\section*{Altshuler--Aronov correction in a diffusive wire}

\textbf{What you will derive.} Exchange in the dynamically screened Coulomb interaction changes the conductance of a long wire by
\begin{equation}
\delta G=-\frac{3\zeta(3/2)}{\sqrt{2\pi}}\,\frac{e^2}{h}\,\frac{L_T}{L},\qquad L_T=\sqrt{\frac{\hbar D}{k_BT}} .
\label{goal}
\end{equation}
The same kernel then gives the logarithm of a film. Cover the text below each question until you have an answer.

\subsection*{1. Premises}

Set $\hbar=k_B=e=1$ until Section 5. The wire has length $L\gg L_T$, diffusion constant $D$ and density of states $\nu$ per unit length, both spins included. It is so thin that diffusion modes varying across it can be dropped.

Fermionic frequencies are $\varepsilon_n=2\pi Tn$ with half-integer $n$; bosonic ones are $\omega_j=2\pi Tj$ with integer $j$. A field $f(\tau)$ acts as a matrix with elements $f_{n-m}$, where $f_j=T\int_0^{1/T}d\tau\,e^{i\omega_j\tau}f(\tau)$.

\emph{Electrons.} For $k_F\ell\gg1$ and frequencies far below $1/\tau_{\rm el}$, with $\tau_{\rm el}$ the elastic scattering time, use the diffusive sigma model. Its weight is $e^{-S}$, with $Q^2=1$ and
\begin{equation}
S=\frac{\pi\nu}{4}\int dx\,{\rm tr}\Big\{D\big(\partial_xQ-i[A,Q]\big)^2-4(\hat\varepsilon-\phi)Q\Big\}.
\label{action}
\end{equation}
Here $A(\tau)$ is a uniform vector potential and $\phi(x,\tau)$ is the Hubbard--Stratonovich field of the interaction. At $A=\phi=0$ the saddle point is $Q=\Lambda$, with $\Lambda_{nm}=\delta_{nm}\,{\rm sgn}\,n$.

\emph{Interaction.} Keep one contraction
\begin{equation}
\langle\phi_j(q)\phi_{-j}(-q)\rangle=\frac{T}{L}\,U(q,\omega_j).
\end{equation}
Evaluate $Q$ at its saddle point in the field $\phi$. Loops of $Q$ fluctuations, weak localization among them, are left out. Neutrality removes $\phi(q=0)$.

\emph{Screening.} Continuity with drift and diffusion gives $|\omega|\,\delta n=-Dq^2(\delta n+\nu\phi)$. The polarization is therefore $\Pi=\nu Dq^2/(Dq^2+|\omega|)$, and $U=(V^{-1}+\Pi)^{-1}$ for a bare interaction $V$. Assume $V\Pi\gg1$ in the range of $q$ and $\omega$ that contributes:
\begin{equation}
U(q,\omega)=\frac{Dq^2+|\omega|}{\nu Dq^2}.
\label{U}
\end{equation}

\subsection*{2. Fix the normalization}

\textbf{Predict:} which pairs $(n,m)$ contribute to the $A^2$ term at $Q=\Lambda$?

Those of opposite sign, because the term is $\frac{\pi\nu D}{2}L\,{\rm tr}(A^2-A\Lambda A\Lambda)$. For $A$ with components $a_{\pm p}$, $p>0$, there are $p$ such pairs in each order, so
\begin{equation}
S_A=2\pi\nu DL\,p\,a_pa_{-p}.
\label{bare}
\end{equation}
A conductivity $\sigma$ gives $S_A=L\sigma\Omega_p\,a_pa_{-p}/T$ with $\Omega_p=2\pi Tp$. Hence $\sigma=\nu D$, the Einstein relation. A relative change of $S_A$ is a relative change of $\sigma$.

\subsection*{3. Gauge away the linear coupling}

Write $Q=e^{iK}\tilde Qe^{-iK}$, with $K(x,\tau)$ a function of time. It commutes with $A$ and $\phi$, so the action keeps its form with
\begin{equation}
A\to B=A-\partial_xK,\qquad \phi_j\to\phi_j-i\omega_jk_j .
\end{equation}
Expand $\tilde Q=\Lambda+X-\frac12\Lambda X^2+\dots$, where $X$ anticommutes with $\Lambda$ and so connects frequencies of opposite sign.

\textbf{Predict:} can one $K$ cancel every term linear in both $X$ and $\phi$?

Yes. With $\omega=\varepsilon_n-\varepsilon_m$, the coefficient of $\pi\nu X_{mn}$ is $\phi-i\omega k-iDq^2\,{\rm sgn}(\omega)\,k$. It depends on $n$ and $m$ through $\omega$ alone, and it vanishes for
\begin{equation}
k=-i\,{\rm sgn}(\omega)\,\mathcal D(\omega)\,\phi,\qquad \mathcal D(\omega)=\frac{1}{Dq^2+|\omega|}.
\end{equation}

The remaining source of $X$ is $-\pi\nu D\,{\rm tr}(B\Lambda BX)$. Sort its parts:
\begin{itemize}
\item $A\Lambda A$ could pair with $\partial K\Lambda\partial K$. The contraction makes the latter diagonal in frequency, and $X$ has no diagonal elements, so this pairing vanishes.
\item The mixed part $C=A\Lambda\,\partial K+\partial K\,\Lambda A$ survives.
\item No term of order $A\phi^2$ exists, since the source linear in $\phi$ is gone and $\partial K$ has no $q=0$ part. Products of two terms linear in $A$ therefore do not enter at one contraction.
\end{itemize}

For each pair of indices the action contains
\begin{equation}
\frac{\pi\nu}{4\mathcal D}X_{nm}X_{mn}+\pi\nu D\,C_{nm}X_{mn}.
\end{equation}
Its stationary point is $X=-2D\mathcal D\,C$, which leaves
\begin{equation}
\delta S=-\pi\nu D^2L\sum_q\sum_{nm<0}\mathcal D(\varepsilon_n-\varepsilon_m)\,\langle C_{nm}(q)C_{mn}(-q)\rangle .
\label{dS}
\end{equation}

\textbf{Predict:} how many index pairs contribute when $K$ carries frequency $\omega_j$ and $A$ carries $\Omega_p$?

Take $n>0>m$. The component $a_{-p}$ comes with $\Lambda_{n+p}+\Lambda_{m-p}=0$. The component $a_p$ comes with $\Lambda_{n-p}+\Lambda_{m+p}$, which is $\pm2$ when $n-p$ and $m+p$ have the same sign. Then $n-m=j+p$ with $j>0$, and there are $2\min(j,p)$ such pairs. The order $m>0>n$ doubles this. Altogether the sum of $C_{nm}C_{mn}$ is $16\min(j,p)\,q^2a_pa_{-p}\,k_jk_{-j}$, with $\langle k_jk_{-j}\rangle=\mathcal D(\omega_j)^2\,TU/L$.

Insert this into \eqref{dS}, use $\sum_q=L\int dq/2\pi$, and divide by \eqref{bare}:
\begin{equation}
\delta\sigma(\Omega_p)=-\frac{8\nu D^2T}{p}\sum_{j\ge1}\min(j,p)\,\Phi(j,p),
\label{kernel}
\end{equation}
\begin{equation}
\Phi(j,p)=\int\frac{dq}{2\pi}\,q^2\,U(q,\omega_j)\,\mathcal D(\omega_j)^2\,\mathcal D(\omega_j+\Omega_p).
\end{equation}

\subsection*{4. Integrate, then go to zero frequency}

By \eqref{U}, one factor $\mathcal D$ and the factor $q^2$ cancel. The integral over $q$ is
\begin{equation}
\Phi(j,p)=\frac{g(j,p)}{2\nu D^{3/2}(2\pi T)^{3/2}},\quad
g(x,p)=\frac{1}{\sqrt{x(x+p)}\,\big(\sqrt x+\sqrt{x+p}\big)} .
\end{equation}

\textbf{Predict:} why can you not simply put $p=0$ in \eqref{kernel}?

Because $\min(j,p)$ is defined there for integer $p$. First rewrite the sum. Since $\min(j,p)=j$ for $j\le p$ and $j-(j-p)$ beyond, shifting the index in the second part gives
\begin{equation}
\sum_{j\ge1}\min(j,p)\,g(j,p)=\sum_{j\ge1}j\,\big[g(j,p)-g(j+p,p)\big].
\label{shift}
\end{equation}
With the sum cut at $N$, the shift leaves $p$ boundary terms of order $N\cdot N^{-3/2}$, which vanish as $N\to\infty$. The right side is analytic for ${\rm Re}\,p>0$ and grows no faster than a power of $p$, so Carlson's theorem makes it the continuation from the integers. Now let $p\to0$. The bracket tends to $-p\,\partial_xg(x,0)$ at $x=j$, and $g(x,0)=\frac12x^{-3/2}$:
\begin{equation}
\frac1p\sum_{j\ge1}\min(j,p)\,g(j,p)\;\longrightarrow\;\frac34\sum_{j\ge1}j^{-3/2}=\frac34\,\zeta(3/2).
\end{equation}

\subsection*{5. The wire}

Collecting factors,
\begin{equation}
\delta\sigma=-\frac{4\sqrt D\,T}{(2\pi T)^{3/2}}\cdot\frac34\zeta(3/2)=-\frac{3\zeta(3/2)}{(2\pi)^{3/2}}\sqrt{\frac DT}.
\end{equation}
Restore units with the factor $e^2/\hbar=2\pi e^2/h$ and $\sqrt{D/T}\to L_T$. Because $\nu$ is counted per length, $\delta G=\delta\sigma/L$, which is \eqref{goal}. The coefficient $3\zeta(3/2)/\sqrt{2\pi}$ equals 3.13.

\subsection*{6. The same kernel in a film}

\textbf{Predict:} what changes in two dimensions?

Now $\nu$ is counted per area, and $q^2$ becomes $q_x^2$, whose angular average is $q^2/2$. At $p\to0$ the integral is $\Phi=1/(8\pi\nu D^2\omega_j)$, so the sum becomes $\sum_j1/j$. Cut it at $\omega_j\sim1/\tau_{\rm el}$.

For the Hartree part, take a static interaction $-F/(2\nu)$ in each of the three spin components, to first order in $F$, without spin--orbit or Zeeman coupling. Section 3 applies to each component separately. Compared with \eqref{U}, the radial integral changes from $\int q\,dq\,D^{-1}\mathcal D^2=1/(2D^2\omega)$ to $-\frac F2\int q^3dq\,\mathcal D^3=-\frac F2\cdot1/(4D^2\omega)$. Each component therefore contributes $-F/4$ relative to the exchange term. With units restored,
\begin{equation}
\delta\sigma=\frac{e^2}{2\pi^2\hbar}\Big(1-\frac{3F}{4}\Big)\ln\frac{k_BT\tau_{\rm el}}{\hbar}+\text{const},
\end{equation}
where the constant, which includes the boundary terms of the shift, does not depend on $T$.

\subsection*{7. A silver-wire thermometer}

Model a silver wire of cross-section 100 nm $\times$ 45 nm with assumed length 100 $\mu$m, assumed diffusion constant 100 cm$^2$/s and assumed resistivity 30 $\Omega$\,nm. Its resistance without the correction is $R_0=$ 667 $\Omega$. Cool the electrons from 0.08 K to 0.04 K.

\textbf{Predict:} does the resistance rise or fall?

It rises: $\delta G$ is negative and grows in size as $T^{-1/2}$. To first order $\delta R=-R_0^2\,\delta G$.

How does the thermometer's sensitivity change as the wire cools? The plot shows $\delta R$ against $T$ at fixed $R_0=$ 667 $\Omega$, $L=$ 100 $\mu$m and $D=$ 100 cm$^2$/s, with points at 0.08 K and 0.04 K. The curve steepens toward low temperature, so a given small change in $T$ produces a larger signal in a colder wire.

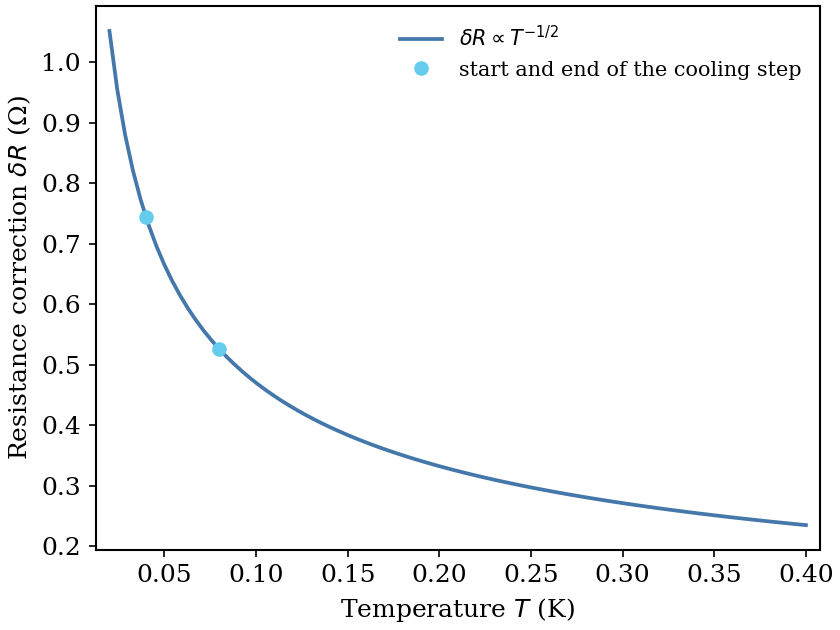

\begin{center}
\begin{tabular}{lcc}
$T$ (K) & $L_T$ ($\mu$m) & $\delta R$ ($\Omega$)\\
0.08 & 0.977 & 0.526\\
0.04 & 1.38 & 0.744
\end{tabular}
\end{center}

The thermometer signal is the difference, 0.218 $\Omega$. Since $\delta R\propto T^{-1/2}$, the slope is $dR/dT=-\delta R/(2T)$, or −9.30 $\Omega$/K at 0.04 K.

Check the geometry at the warmer point. The slowest transverse mode decays at the rate $D(\pi/w)^2$, with $w$ the larger side of the cross-section. This is 150 times $2\pi k_BT/\hbar$, so the one-dimensional premise holds for this model wire. Both values of $L_T$ are also far below $L$.